Lecturer: A model gallium nitride transistor must block V = 200 V between two parallel contacts. It has 5 identical channels in parallel, and both contacts reach all of them. The assumed values are:

electron density per channel, n₁ = 10¹³ cm⁻²
electron mobility, μ = 1800 cm²/(V s)
mean blocking field, E = 100 V/µm
resistance of each contact, normalised to width, R_c = 0.3 Ω mm

Each contact adds a length L_c = 1 µm to the cell.

(a) Find the specific on-resistance R_sp and the figure of merit V²/R_sp.
(b) By what factor does V²/R_sp grow if the number of channels doubles, with E, μ, n₁, R_c and L_c fixed?
(c) What does V²/R_sp approach if the sheet resistance R_sh tends to zero, with E, R_c and L_c fixed?
(d) At which R_c do the two contacts together have the same resistance as the channels?

Three conventions. E is V divided by the whole spacing L between the facing contact edges. In the on-state the device is ohmic, and all of L, including the part under the gate, has the same R_sh. R_c covers everything from the metal terminal to the contact edge.

Student: I object already. The field peaks somewhere, so how can a single E fix the length?

Lecturer: Because V is the integral of the field over the spacing, and E is the mean. Take a field that falls linearly from 2E to zero:

∫₀ᴸ 2E(1 − x/L) dx = EL.

The peak is twice the mean, yet V = EL still holds. So

L = V/E = (200 V)/(100 V/µm) = 2 µm.

Student: Fine. But there are several electron sheets, not one.

Lecturer: They share the same voltage and their currents add, so their conductances add. With q the elementary charge and n_s the total sheet density,

n_s = 5 n₁ = 5.00 × 10¹³ cm⁻²
R_sh = 1/(qμn_s) = 69.4 Ω per square.

Student: Then I'm done. R_sp = R_sh L², so V²/R_sp = E²/R_sh = qμn_s E² = 1.44 × 10¹⁰ W/cm².

Lecturer: That is the result for R_c = 0 and L_c = 0. For a device of width W, the resistance and the area are

R_on = (R_sh L + 2R_c)/W
A = W(L + 2L_c).

The width cancels in the product:

R_sp = R_on A = (R_sh L + 2R_c)(L + 2L_c).

Student: Now you charge me twice for the same contact.

Lecturer: Once in resistance and once in area. I add no term R_sh L_c, because R_c already contains the resistance under the metal. Now take R_sh L out of the first bracket and L out of the second, then put L = V/E:

R_sp = (R_sh V²/E²) [1 + 2R_c E/(R_sh V)] [1 + 2L_c E/V].

Dividing V² by this gives

V²/R_sp = qμn_s E² / {[1 + 2L_c E/V] [1 + 2R_c E/(R_sh V)]}.

Both added terms are pure numbers: L_c E/V is a length over a length, and R_c E/(R_sh V) is Ω mm over Ω mm.

Student: Let me do (a), then. The resistances, normalised to width, are

R_sh L = 0.139 Ω mm
2R_c = 0.600 Ω mm.

The cell length is L + 2L_c = 4 µm. Hence

R_sp = (0.739 Ω mm)(4 µm) = 0.0295 mΩ cm².

The length factor is 2, the resistance factor is 5.33, and

V²/R_sp = (1.44 × 10¹⁰ W/cm²)/(2 × 5.33) = 1.35 × 10⁹ W/cm².

The contacts have more resistance than the channels! Still, doubling the channels halves R_sh, so for (b) the figure of merit must double.

Lecturer: Only R_sh L halves; 2R_c stays. Write b = 2R_c E/(R_sh V) = 4.33. The growth factor is

(R_sh L + 2R_c)/(R_sh L/2 + 2R_c) = (1 + b)/(1/2 + b) = 1.10.

Student: So I'll stack channels until R_sh vanishes.

Lecturer: That is (c). Set R_sh L to zero in R_sp:

V²/R_sp → V²/[2R_c(L + 2L_c)] = 1.67 × 10⁹ W/cm².

R_sp falls steadily as R_sh falls, so under these premises this limit is a ceiling.

The plot below shows V²/R_sp against the number of channels, drawn as a continuous variable, with V = 200 V, R_c = 0.3 Ω mm, L_c = 1 µm and E, μ and n₁ held at the values above. The curve rises ever more slowly towards the ceiling, and your 5 channels already reach 81 % of it.

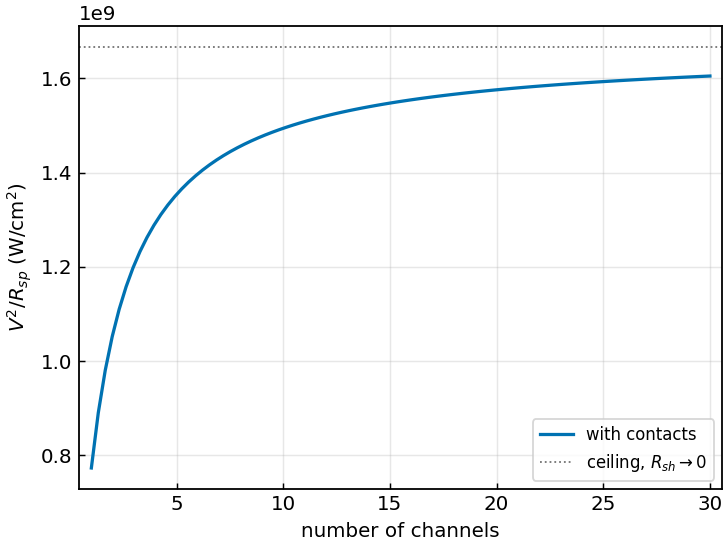

Student: Then the contact is what I should improve. For (d), 2R_c = R_sh L gives

R_c = R_sh V/(2E) = 0.0694 Ω mm.

Lecturer: At that value b = 1, and with the original channels

V²/R_sp = qμn_s E²/[2(1 + 2L_c E/V)] = 3.60 × 10⁹ W/cm².

This lies above the ceiling in (c), which belonged to the old R_c. Doubling the channels from here would multiply the figure of merit by (1 + 1)/(1/2 + 1) = 4/3.